QUESTION

Wilkinson divider: why √2 Z₀ arms and a 2Z₀ resistor?

I am working through an equal two-way divider for 40 GHz on GaAs. Port 1 feeds two quarter-wave arms that end at ports 2 and 3, and a tantalum nitride film resistor bridges ports 2 and 3. I want all three ports matched to Z₀ and no transmission between the two outputs at the design frequency. How do I derive the arm impedance and the resistor from these demands, and what do they become in numbers for my divider?

ANSWER

The demands fix both elements: the arms need the characteristic impedance Zₐ = √2 Z₀ and the bridge needs the resistance R = 2Z₀. The derivation splits any excitation of the outputs into an even and an odd part. The arm impedance matches the even part and the resistor matches the odd part.

1. Premises and conventions

Time dependence is exp(+jωt), and voltages and currents are complex peak amplitudes. All three ports have the same real, positive reference impedance Z₀. The current Iₙ flows into the network at port n. Incident waves Vₙ⁺ and outgoing waves Vₙ⁻ are defined by

Vₙ = Vₙ⁺ + Vₙ⁻,   Z₀Iₙ = Vₙ⁺ − Vₙ⁻.

The scattering matrix S gives the outgoing waves from the incident ones, Vₘ⁻ = Σₙ SₘₙVₙ⁺. A port terminated in Z₀ has no incident wave.

The network obeys these premises:

(a) The arms are two identical, lossless, single-mode lines without coupling to each other. Each has characteristic impedance Zₐ and electrical length θ.
(b) At the design frequency f₀ the length is a quarter wave, θ = π/2.
(c) The resistor R is a lumped element between the nodes of ports 2 and 3.
(d) The junctions are point nodes, and all port voltages refer to one common ground.

If a port shows an impedance Z = V/I to its source, its reflection coefficient follows from the wave definitions. With V⁻ = ΓV⁺ they give Z/Z₀ = (1 + Γ)/(1 − Γ), hence

Γ = (Z − Z₀)/(Z + Z₀).

So Γ = 0 exactly when Z = Z₀.

2. What a line does to its load

Let x be the distance from the load end, measured toward the source. The voltage on the line and the current toward the load are

V(x) = A exp(jβx) + B exp(−jβx),
I(x) = [A exp(jβx) − B exp(−jβx)]/Zₐ.

At the load, V(0) = V_L and I(0) = I_L, so A + B = V_L and A − B = ZₐI_L. Inserting A and B and setting βx = θ gives

V = V_L cos θ + jZₐI_L sin θ,
I = I_L cos θ + j(V_L/Zₐ) sin θ.      (1)

For a load Z_L = V_L/I_L the input impedance is therefore

Z_in = Zₐ (Z_L cos θ + jZₐ sin θ)/(Zₐ cos θ + jZ_L sin θ).      (2)

At θ = π/2, two cases are needed:

• A finite, nonzero load Z_L appears as Z_in = Zₐ²/Z_L.
• A short circuit has V_L = 0, and (1) gives I = 0 at the input for any V. The shorted quarter-wave line appears as an open circuit.

3. Splitting the excitation of the outputs

Exchanging the labels 2 and 3 leaves the network unchanged. The scattering matrix must be unchanged too, so

S₂₂ = S₃₃,  S₂₃ = S₃₂,  S₁₂ = S₁₃,  S₂₁ = S₃₁.

Terminate port 1 in Z₀ and apply two special excitations.

Even: V₂⁺ = V₃⁺ = u. Both outputs return the same wave, V₂⁻ = V₃⁻ = (S₂₂ + S₂₃)u. This defines the even reflection coefficient Γₑ = S₂₂ + S₂₃.

Odd: V₂⁺ = u and V₃⁺ = −u. The returned waves are opposite, V₂⁻ = −V₃⁻ = (S₂₂ − S₂₃)u. This defines the odd reflection coefficient Γₒ = S₂₂ − S₂₃.

Solving for the matrix elements gives

S₂₂ = (Γₑ + Γₒ)/2,   S₂₃ = (Γₑ − Γₒ)/2.      (3)

Matched outputs mean S₂₂ = 0, and isolated outputs mean S₂₃ = 0. By (3) and the two definitions, both hold if and only if Γₑ = 0 and Γₒ = 0. The problem with two coupled outputs has become two problems with one port each.

4. Even excitation: the arm impedance

The output voltages are equal, V₂ = V₃. There is no voltage across R, so R carries no current and can be removed from this calculation.

By symmetry, each arm delivers the same current I_L to the node of port 1. The termination Z₀ there carries the sum, so V₁ = 2Z₀I_L. Each arm sees the load

V₁/I_L = 2Z₀.

The quarter-wave arm turns this load into the impedance seen at port 2,

Zₑ = Zₐ²/(2Z₀).

The even reflection coefficient is therefore

Γₑ = (Zₐ² − 2Z₀²)/(Zₐ² + 2Z₀²).      (4)

With Zₐ positive, it vanishes if and only if Zₐ = √2 Z₀.

5. Odd excitation: the resistor

The output voltages are opposite, V₃ = −V₂, and so are the currents that the arms deliver to port 1. Their sum is zero. No current flows in the termination of port 1, hence V₁ = 0.

Each arm thus ends in a voltage zero. Section 2 shows that a quarter-wave arm with this ending draws no current at its output end. What remains at port 2 is the current through the resistor,

I₂ = (V₂ − V₃)/R = 2V₂/R.

Port 2 sees the impedance Zₒ = V₂/I₂ = R/2. This is half of the resistor, with its midpoint at ground potential. The odd reflection coefficient is

Γₒ = (R/2 − Z₀)/(R/2 + Z₀) = (R − 2Z₀)/(R + 2Z₀).      (5)

It vanishes if and only if R = 2Z₀.

Equation (5) also shows what the resistor is for. If it is left out, R → ∞ and Γₒ = 1. With Zₐ = √2 Z₀ the even part is still matched, and (3) gives S₂₂ = 1/2 and S₂₃ = −1/2. The outputs would then be neither matched nor isolated.

6. Port 1 and the divided wave

Both elements are now fixed by the outputs, so the match of port 1 has to be checked.

Drive port 1 and terminate ports 2 and 3 in Z₀. By symmetry V₂ = V₃, and R again carries no current. Each arm has the load Z₀ and shows Zₐ²/Z₀ at its input. Two such impedances in parallel give

Z₁ = Zₐ²/(2Z₀),

and therefore

S₁₁ = (Zₐ² − 2Z₀²)/(Zₐ² + 2Z₀²).      (6)

This vanishes for Zₐ = √2 Z₀, the value already found. The resistor does not enter (6), so an error in R leaves the match of port 1 at f₀ intact.

For the transmission, use (1) at θ = π/2 with V_L = V₂ and I_L = V₂/Z₀:

V₁ = jZₐV₂/Z₀ = j√2 V₂.

Port 1 is matched, so V₁ = V₁⁺. Port 2 is terminated, so V₂ = V₂⁻. Hence

S₂₁ = S₃₁ = 1/(j√2) = −j/√2.

The reverse transmission follows from the even excitation in section 4. There the outputs are matched, so V₂ = u, and (1) gives V₂ = jZₐI_L with I_L = V₁/(2Z₀). This means u = jV₁/√2, or V₁ = −j√2 u. Port 1 is terminated, so V₁ = V₁⁻ = (S₁₂ + S₁₃)u = 2S₁₂u. Therefore S₁₂ = S₁₃ = −j/√2.

The complete result at f₀ is

        |   0      −j/√2   −j/√2 |
S   =   | −j/√2      0       0   |      (7)
        | −j/√2      0       0   |

Its zero diagonal states that all three ports are matched. The zeros at S₂₃ and S₃₂ state that the outputs are isolated.

7. How the isolation comes about

Send a wave V⁺ into port 2 and terminate the other two ports. By (7), the node voltages are V₂ = V⁺, V₁ = −jV⁺/√2 and V₃ = 0. Two currents reach node 3.

Through the resistor:

I_R = (V₂ − V₃)/R = V⁺/(2Z₀).

Through the arm from port 1, using (1) with V_L = V₃ = 0:

I_arm = V₁/(jZₐ) = (−jV⁺/√2)/(j√2 Z₀) = −V⁺/(2Z₀).

The sum is zero. The two paths from port 2 to port 3 cancel at the node, and the termination of port 3 receives no current.

The power balance follows from the same voltages. The incident power is |V⁺|²/(2Z₀). The resistor absorbs

|V₂ − V₃|²/(2R) = |V⁺|²/(4Z₀),

which is half of the incident power. The other half leaves through port 1, because |S₁₂|² = 1/2. When port 1 is driven instead and both outputs are terminated in Z₀, V₂ = V₃ and the resistor absorbs nothing. Each output then receives half of the incident power.

8. Away from the design frequency

Keep Zₐ = √2 Z₀ and R = 2Z₀, but let θ be general. Write C = cos θ and Q = sin θ, with Q ≠ 0.

Even part: equation (2) with the load 2Z₀ gives

Zₑ/Z₀ = (2C + j√2 Q)/(C + j√2 Q),
Γₑ = C/(3C + j2√2 Q).

Odd part: the shorted arm has the input impedance j√2 Z₀Q/C and lies in parallel with R/2 = Z₀. The normalised admittance is y = 1 + C/(j√2 Q), and Γₒ = (1 − y)/(1 + y) becomes

Γₒ = −C/(C + j2√2 Q).

Equation (3) then yields

S₂₂ = −C²/[(3C + j2√2 Q)(C + j2√2 Q)],
S₂₃ = C(2C + j2√2 Q)/[(3C + j2√2 Q)(C + j2√2 Q)].      (8)

Port 1: two arms with load Z₀ in parallel give Z₁/Z₀ = (C + j√2 Q)/(2C + j√2 Q), so

S₁₁ = −C/(3C + j2√2 Q).      (9)

For the transmission, (1) gives V₁ = V₂(C + j√2 Q), while V₁ = (1 + S₁₁)V₁⁺. Since 1 + S₁₁ = 2(C + j√2 Q)/(3C + j2√2 Q),

S₂₁ = 2/(3C + j2√2 Q).      (10)

The power balance checks this pair. The squared modulus of the common denominator is 9C² + 8Q² = 8 + C². Hence |S₁₁|² + 2|S₂₁|² = (C² + 8)/(8 + C²) = 1, as it must be when the resistor carries no current.

Now set θ = π/2 + δ with small δ. Then C = −δ and Q = 1 to first order, and the leading terms are

S₁₁ ≈ −jδ/(2√2),   S₂₃ ≈ jδ/(2√2),   S₂₂ ≈ δ²/8.

The input reflection and the leakage between the outputs grow linearly with the detuning. The output reflection grows quadratically, because the linear terms of Γₑ and Γₒ cancel in their sum.

The input reflection |S₁₁| and the leakage |S₂₃| rise from zero almost together and nearly in a straight line, while the output reflection |S₂₂| starts flat and stays well below both. Plotted are the full magnitudes from (8) and (9) against the detuning δ, with Zₐ = √2 Z₀ and R = 2Z₀ held fixed.

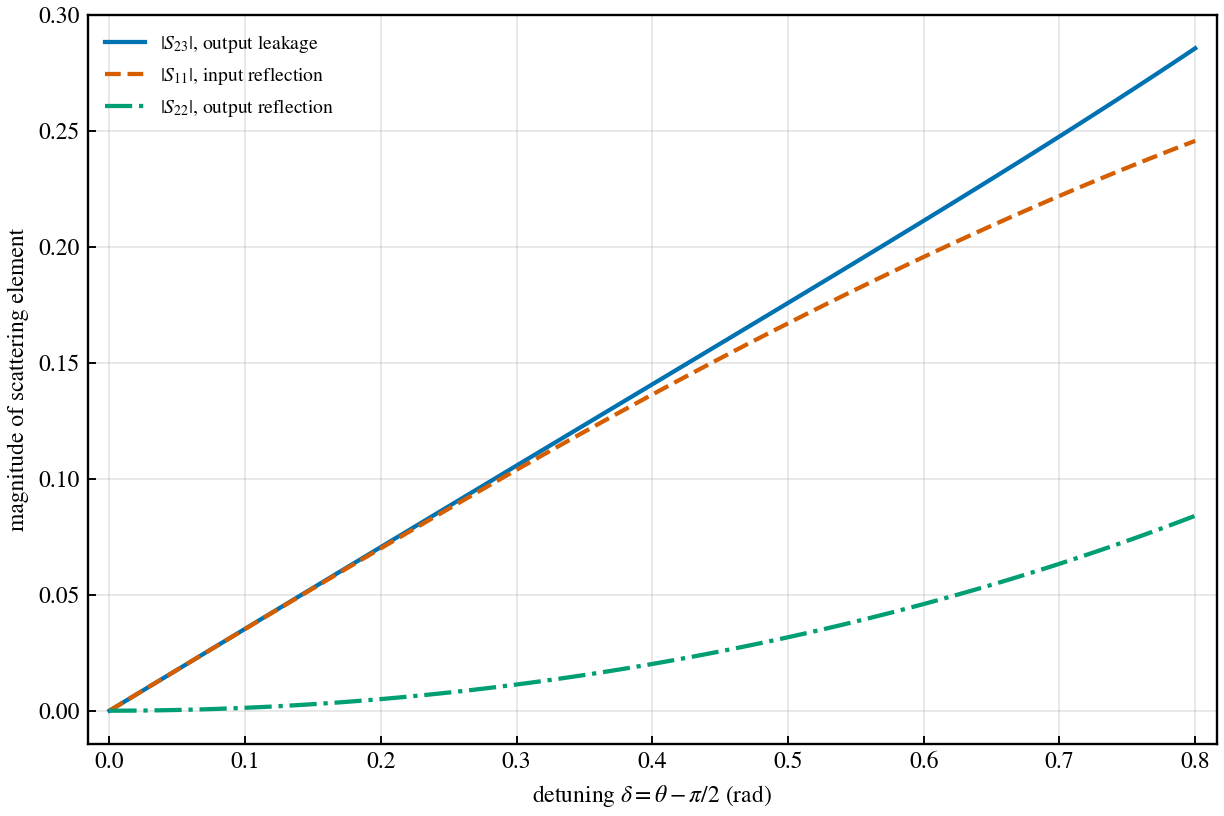

9. Numbers for the GaAs divider

Take f₀ = 40 GHz and Z₀ = 50 Ω. The two elements are

Zₐ = √2 Z₀ = 70.7 Ω,
R = 2Z₀ = 100 Ω.

The arm length needs the wave velocity. Model the arms as coplanar lines: all conductors are lossless, have zero thickness and lie in the surface plane of the GaAs. The GaAs fills the half-space below, and a medium of relative permittivity 1 fills the half-space above. Fields are treated quasi-statically, both media are nonmagnetic and lossless, and the strip and slot widths are chosen to give Zₐ.

Without the GaAs, the potential is mirror-symmetric about the conductor plane. Its normal derivative vanishes in the slots. The same potential therefore still satisfies the boundary conditions when the lower half-space is filled, since the normal displacement in the slots is zero on both sides. The charge on the lower faces grows by the factor εᵣ and the charge on the upper faces stays the same. The capacitance grows by the mean factor

ε_eff = (1 + εᵣ)/2,

while the inductance is unchanged. The velocity is 1/√(LC), so it becomes v = c/√ε_eff.

The static dielectric constant of GaAs at 300 K is εᵣ = 12.87 (compiled value, Rakita 2019), and the model uses it at the operating frequency. This gives ε_eff = 6.93 and a quarter-wave arm of length

ℓ = c/(4f₀√ε_eff) = 712 µm.

For the tantalum nitride film, take an assumed sheet resistance of 50 Ω per square and a chosen width of 10 µm. With uniform current and no contact resistance, the film length between its contacts is

width × R/(sheet resistance) = 20 µm.

With these values the model divider has the scattering matrix (7) at f₀.

Two deviations show how the formulas act. First, let the same film pattern come out at 55 Ω per square. The resistor becomes 110 Ω. At f₀ the even part stays matched, and (5) gives Γₒ = 0.0476. By (3), |S₂₂| = |S₂₃| = 0.0238, so the isolation −20 log₁₀|S₂₃| is 32.5 dB. Port 1 stays matched.

Second, return to the correct resistor and operate at 36 GHz. The model velocity does not depend on frequency, so θ = (π/2)(f/f₀). Equations (8) and (9) give

input reflection:    |S₁₁| = 0.0552, or 25.2 dB return loss
output reflection:   |S₂₂| = 0.00309, or 50.2 dB return loss
output leakage:      |S₂₃| = 0.0555, or 25.1 dB isolation

The output reflection is the smallest of the three, in line with its quadratic growth. At 40 GHz all three vanish in the model, with 70.7 Ω arms and a 100 Ω bridge.